\section*{Problem}

A fast electron of kinetic energy $T$ excites a one-electron atom of nuclear charge $Z$ from $1s$ to the level $n=2$.
(a) Express the cross section through the generalised oscillator strength.
(b) Reduce this strength to a scaled momentum transfer $Q$.
(c) Find it in closed form for $1s\to 2s$.
(d) Find it in closed form for $1s\to 2p$.
(e) Check both results at small $Q$.
(f) Find where monopole and dipole strengths are equal, and decide what this says about the dipole rule.
(g) Carry the ratio over to inelastic X-ray scattering.
(h) Evaluate the result for atomic hydrogen in a hydrogen process plasma, probed with electrons of 1000 eV.

\section*{Premises and conventions}

\begin{enumerate}
\item The nucleus is a fixed point charge. The atomic electron obeys the non-relativistic Schr\"odinger equation, and spin-dependent forces are left out.
\item The atom is isolated and starts in $1s$.
\item The projectile is non-relativistic, is treated as distinguishable from the atomic electron, and is described in the first Born approximation with plane waves.
\item The wave vectors before and after the collision are $\mathbf k$ and $\mathbf k'$. The atom receives the momentum $\hbar\mathbf q$ with $\mathbf q=\mathbf k-\mathbf k'$.
\item The electron mass is $m$, the elementary charge is $e_0$, and
\begin{equation}
a_0=\frac{4\pi\varepsilon_0\hbar^2}{m e_0^2},\qquad
\mathrm{Ry}=\frac{\hbar^2}{2ma_0^2}.
\label{eq:units}
\end{equation}
\item Strengths are summed over the magnetic sublevels of the final subshell and refer to one atomic electron.
\end{enumerate}

\section*{(a) Cross section and oscillator strength [6 marks]}

With the projectile at $\mathbf R$ and the atomic electron at $\mathbf r$, the interaction is
\begin{equation}
V=\frac{e_0^2}{4\pi\varepsilon_0}
\left(\frac{1}{|\mathbf R-\mathbf r|}-\frac{Z}{R}\right).
\end{equation}
The Born amplitude for the atomic transition $0\to n$ is
\begin{equation}
A_n=-\frac{m}{2\pi\hbar^2}\int d^3R\;
e^{i\mathbf q\cdot\mathbf R}\,\langle n|V|0\rangle .
\label{eq:born}
\end{equation}
The nuclear term does not depend on $\mathbf r$. It is therefore multiplied by $\langle n|0\rangle=0$ and drops out.

For the other term, put $\mathbf R=\mathbf r+\mathbf s$. This takes out a factor $e^{i\mathbf q\cdot\mathbf r}$ and leaves the Fourier transform of $1/s$. A convergence factor $e^{-\mu s}$ with $\mu>0$ defines that transform, and the angular integration gives
\begin{equation}
\int d^3s\,\frac{e^{-\mu s}}{s}e^{i\mathbf q\cdot\mathbf s}
=\frac{4\pi}{q}\int_0^\infty e^{-\mu s}\sin(qs)\,ds
=\frac{4\pi}{q^2+\mu^2}.
\label{eq:yukawa}
\end{equation}
The last step uses
\begin{equation}
\int_0^\infty e^{-\mu s}\sin(qs)\,ds
=\mathrm{Im}\,\frac{1}{\mu-iq}=\frac{q}{\mu^2+q^2}.
\label{eq:sine}
\end{equation}
For $\mu\to0$ the transform becomes $4\pi/q^2$. Define
\begin{equation}
F_n(\mathbf q)=\langle n|e^{i\mathbf q\cdot\mathbf r}|0\rangle .
\end{equation}
By (\ref{eq:units}), the constants in (\ref{eq:born}) combine to $A_n=-2F_n/(a_0q^2)$. The ratio of outgoing to incoming flux supplies a factor $k'/k$, so that
\begin{equation}
\frac{d\sigma_n}{d\Omega}=\frac{k'}{k}\,
\frac{4}{a_0^2q^4}\sum_{M}|F_{nM}(\mathbf q)|^2 ,
\label{eq:dcs}
\end{equation}
where $M$ labels the magnetic sublevels.

The generalised oscillator strength for the excitation energy $\Delta E$ is defined as
\begin{equation}
f_n(q)=\frac{2m\,\Delta E}{\hbar^2q^2}\sum_M|F_{nM}|^2
=\frac{\Delta E}{\mathrm{Ry}}\,\frac{1}{(qa_0)^2}\sum_M|F_{nM}|^2 .
\label{eq:gos}
\end{equation}
Elimination of the matrix elements from (\ref{eq:dcs}) gives
\begin{equation}
\frac{d\sigma_n}{d\Omega}=\frac{k'}{k}\,\frac{4}{q^2}\,
\frac{\mathrm{Ry}}{\Delta E}\,f_n(q).
\label{eq:dcsgos}
\end{equation}

\section*{(b) Scaled variables [3 marks]}

Let $\boldsymbol\rho=Z\mathbf r/a_0$ and $\mathbf Q=\mathbf q a_0/Z$. Then $\mathbf q\cdot\mathbf r=\mathbf Q\cdot\boldsymbol\rho$. The levels are $E_n=-Z^2\,\mathrm{Ry}/n^2$, so both final subshells have
\begin{equation}
\Delta E=Z^2\,\mathrm{Ry}\left(1-\frac14\right)=\frac34Z^2\,\mathrm{Ry}.
\end{equation}
Since $(qa_0)^2=Z^2Q^2$, the factors $Z^2$ in (\ref{eq:gos}) cancel:
\begin{equation}
f(Q)=\frac{3}{4Q^2}\sum_M|F_M(\mathbf Q)|^2 .
\label{eq:scaled}
\end{equation}
Nuclear charge enters through $Q$ alone.

Take the polar axis along $\mathbf Q$. The orbitals, normalised in $\boldsymbol\rho$ space, are
\begin{equation}
\phi_{1s}=\frac{e^{-\rho}}{\sqrt\pi},\quad
\phi_{2s}=\frac{(2-\rho)e^{-\rho/2}}{4\sqrt{2\pi}},\quad
\phi_{2p_0}=\frac{\rho\cos\theta\,e^{-\rho/2}}{4\sqrt{2\pi}} .
\label{eq:orb}
\end{equation}
The orbitals with $M=\pm1$ carry $e^{\pm i\varphi}$, while $\phi_{1s}$ and $e^{iQ\rho\cos\theta}$ do not depend on $\varphi$. Their matrix elements vanish on integration over $\varphi$. A rotation of the axis mixes the three $2p$ orbitals by a unitary matrix and leaves the sum over $M$ unchanged, so this choice of axis costs no generality.

\section*{(c) The monopole transition $1s\to2s$ [6 marks]}

Both products of orbitals contain $e^{-\lambda\rho}$ with $\lambda=1+\frac12=\frac32$. All integrals follow from
\begin{equation}
J(\lambda,Q)=\int d^3\rho\;e^{-\lambda\rho}e^{i\mathbf Q\cdot\boldsymbol\rho}
=\frac{4\pi}{Q}\int_0^\infty\rho\,e^{-\lambda\rho}\sin(Q\rho)\,d\rho .
\end{equation}
The radial integral is $-\partial/\partial\lambda$ of (\ref{eq:sine}) with $\mu=\lambda$ and $q=Q$. The exponential decay for $\lambda>0$ permits differentiation under the integral, and
\begin{equation}
J(\lambda,Q)=\frac{8\pi\lambda}{(\lambda^2+Q^2)^2}.
\label{eq:J}
\end{equation}
A factor $\rho$ in the integrand corresponds to $-\partial/\partial\lambda$. The factor $2-\rho$ in $\phi_{2s}$ therefore gives
\begin{equation}
F_{2s}=\frac{1}{4\sqrt2\,\pi}
\left(2J+\frac{\partial J}{\partial\lambda}\right)_{\lambda=3/2}.
\end{equation}
With $D=Q^2+\frac94$, the two terms are
\begin{equation}
2J=\frac{24\pi}{D^2},\qquad
\frac{\partial J}{\partial\lambda}
=\frac{8\pi}{D^2}-\frac{32\pi\lambda^2}{D^3}
=\frac{8\pi}{D^2}-\frac{72\pi}{D^3}.
\end{equation}
Their sum is
\begin{equation}
\frac{32\pi}{D^2}-\frac{72\pi}{D^3}
=\frac{32\pi}{D^3}\left(D-\frac94\right)
=\frac{32\pi Q^2}{D^3},
\end{equation}
and hence
\begin{equation}
F_{2s}=\frac{4\sqrt2\,Q^2}{(Q^2+\frac94)^3}.
\label{eq:F2s}
\end{equation}
Inserting $|F_{2s}|^2=32Q^4/D^6$ in (\ref{eq:scaled}) yields
\begin{equation}
f_{2s}(Q)=\frac{24\,Q^2}{(Q^2+\frac94)^6}.
\label{eq:f2s}
\end{equation}

\section*{(d) The dipole-allowed transition $1s\to2p$ [5 marks]}

Here the integrand contains $\rho\cos\theta$. Because $\mathbf Q\cdot\boldsymbol\rho=Q\rho\cos\theta$, this factor is produced by $-i\,\partial/\partial Q$:
\begin{equation}
F_{2p_0}=\frac{1}{4\sqrt2\,\pi}
\left(-i\frac{\partial J}{\partial Q}\right)_{\lambda=3/2}.
\end{equation}
From (\ref{eq:J}), $\partial J/\partial Q=-32\pi\lambda Q/D^3=-48\pi Q/D^3$. Therefore
\begin{equation}
F_{2p_0}=\frac{6\sqrt2\,i\,Q}{(Q^2+\frac94)^3},\qquad
|F_{2p_0}|^2=\frac{72\,Q^2}{D^6}.
\label{eq:F2p}
\end{equation}
The other two sublevels contribute nothing, and (\ref{eq:scaled}) gives
\begin{equation}
f_{2p}(Q)=\frac{54}{(Q^2+\frac94)^6}.
\label{eq:f2p}
\end{equation}

\section*{(e) Checks at small momentum transfer [4 marks]}

Expand the operator as
\begin{equation}
e^{iQ\rho\cos\theta}=1+iQ\rho\cos\theta
-\frac12Q^2\rho^2\cos^2\theta+\ldots
\end{equation}
The first term vanishes by orthogonality. The second connects $1s$ with $2p_0$ through
\begin{equation}
\langle2p_0|\rho\cos\theta|1s\rangle
=\frac{1}{3\sqrt2}\int_0^\infty\rho^4e^{-3\rho/2}d\rho
=4\sqrt2\left(\frac23\right)^5 .
\end{equation}
The closed form (\ref{eq:F2p}) has the small-$Q$ slope $6\sqrt2\,i\,(4/9)^3$, which equals $i$ times this matrix element.

The optical limit is
\begin{equation}
f_0=\lim_{Q\to0}f_{2p}=54\left(\frac49\right)^6=\frac{2^{13}}{3^9},
\label{eq:f0}
\end{equation}
or 0.4162. This is the optical oscillator strength of the full $1s\to2p$ transition.

For $2s$ the linear term vanishes by parity. In the quadratic term the angular average of $\cos^2\theta$ is $\frac13$, and
\begin{equation}
\langle2s|\rho^2|1s\rangle
=\frac{1}{\sqrt2}\int_0^\infty\rho^4(2-\rho)e^{-3\rho/2}d\rho
=-24\sqrt2\left(\frac23\right)^6 .
\end{equation}
Multiplication by $-Q^2/6$ gives $4\sqrt2\,(4/9)^3Q^2$, the leading term of (\ref{eq:F2s}). The $2s$ strength thus starts as $Q^2$ and has no optical limit other than zero.

\section*{(f) Equal strengths and the dipole rule [6 marks]}

Division of (\ref{eq:f2s}) by (\ref{eq:f2p}) gives
\begin{equation}
x\equiv\frac{f_{2s}}{f_{2p}}=\frac{4Q^2}{9}.
\label{eq:ratio}
\end{equation}
This grows monotonically and equals one at $Q=\frac32$, that is, at
\begin{equation}
q_c=\frac{3Z}{2a_0}.
\label{eq:qc}
\end{equation}

In the model $2s$ and $2p$ are degenerate, so one energy-loss line contains both. Since $54+24Q^2=24D$, its total strength is
\begin{equation}
f_{2s}+f_{2p}=\frac{24}{(Q^2+\frac94)^5}.
\label{eq:sum}
\end{equation}
With $D=\frac94(1+x)$, the strengths relative to the optical limit are
\begin{equation}
\frac{f_{2p}}{f_0}=\frac{1}{(1+x)^6},\qquad
\frac{f_{2s}+f_{2p}}{f_0}=\frac{1}{(1+x)^5}.
\label{eq:relative}
\end{equation}

The dipole rule keeps the term linear in $Q$ of the operator. It makes two statements for $n=2$: the final state is $2p$, and the strength has the constant value $f_0$. They fail on different scales.

\emph{Final state.} The share of $2s$ in the line is $x/(1+x)$. It stays below a chosen tolerance $\epsilon<1$ as long as
\begin{equation}
Q<\frac32\sqrt{\frac{\epsilon}{1-\epsilon}} .
\end{equation}
At $q_c$ the share is one half.

\emph{Constant strength.} By (\ref{eq:relative}), $f_{2p}$ has fallen to half of $f_0$ at
\begin{equation}
Q_{1/2}=\frac32\sqrt{2^{1/6}-1},
\label{eq:half}
\end{equation}
or 0.525. At $q_c$ it has fallen to $2^{-6}$ of $f_0$, and the whole line to $2^{-5}$.

The momentum transfer $q_c$ therefore marks the change from a mainly dipole to a mainly monopole line. It does not mark the onset of the failure of the dipole rule, because the constant-strength statement is already wrong by a factor of two at the smaller value $Q_{1/2}$.

The $2p$ strength drops clearly below the constant $f_0$ of the dipole rule well before it meets the rising share of $2s$ at $Q=\frac32$. The curves show $f_{2p}$, $f_{2s}$ and their sum on a logarithmic scale against the scaled momentum transfer $Q$, and they hold for every $Z$. The vertical lines mark $Q_{1/2}$, where $f_{2p}$ has fallen to half of $f_0$, and the crossing, beyond which $2s$ is the larger part of the line.

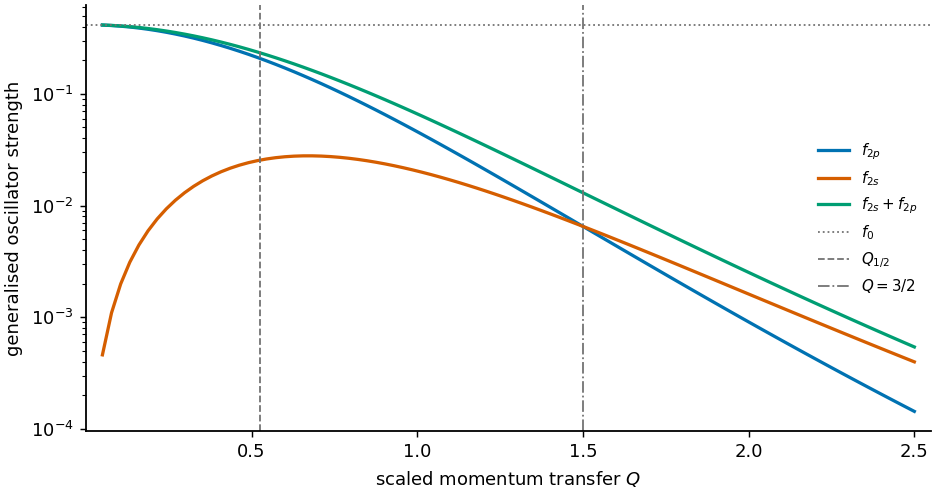

\section*{(g) Inelastic X-ray scattering [3 marks]}

Take the photon coupling $e_0^2\mathbf A^2/(2m)$ to first order and leave out the terms linear in $\mathbf A$. Absorption of a photon $(\mathbf K,\boldsymbol\epsilon)$ supplies $e^{i\mathbf K\cdot\mathbf r}$, and emission of $(\mathbf K',\boldsymbol\epsilon')$ supplies $e^{-i\mathbf K'\cdot\mathbf r}$. The transition amplitude is then proportional to
\begin{equation}
(\boldsymbol\epsilon\cdot\boldsymbol\epsilon'^{*})\,
\langle n|e^{i\mathbf q\cdot\mathbf r}|0\rangle,
\qquad \mathbf q=\mathbf K-\mathbf K'.
\end{equation}
The excitation energies of $2s$ and $2p$ are equal, so the photon prefactors are equal at fixed geometry. The intensity ratio is again $4Q^2/9$, and the crossover lies at the same $q_c$.

\section*{(h) Atomic hydrogen and the given beam [5 marks]}

For $Z=1$ the excitation energy is $\frac34\mathrm{Ry}$, or 10.2 eV. Energy conservation gives
\begin{equation}
k=\frac{\sqrt{2mT}}{\hbar},\qquad
k'=\frac{\sqrt{2m(T-\Delta E)}}{\hbar},
\end{equation}
so $ka_0$ is 8.573 and $k'a_0$ is 8.529. The scattering angle $\vartheta$ follows from
\begin{equation}
q^2=k^2+k'^2-2kk'\cos\vartheta .
\label{eq:angle}
\end{equation}

In the forward direction $q=k-k'$ and $Q$ is 0.0439. The ratio (\ref{eq:ratio}) of $2s$ to $2p$ is there 8.55 × 10⁻⁴. The $2p$ strength reaches half its optical value at $\vartheta$ = 3.51$^\circ$, and the two strengths become equal at $\vartheta_c$ = 10.1$^\circ$.

At $\vartheta_c$ the total strength is $f_0/2^5$, or 0.0130. Equation (\ref{eq:dcsgos}) with $\mathrm{Ry}/\Delta E=\frac43$ gives
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{k'}{k}\,\frac{16}{3q_c^2}\,
\frac{f_0}{2^5},
\end{equation}
which is 0.0307 $a_0^2$ per steradian, half from $2s$ and half from $2p$.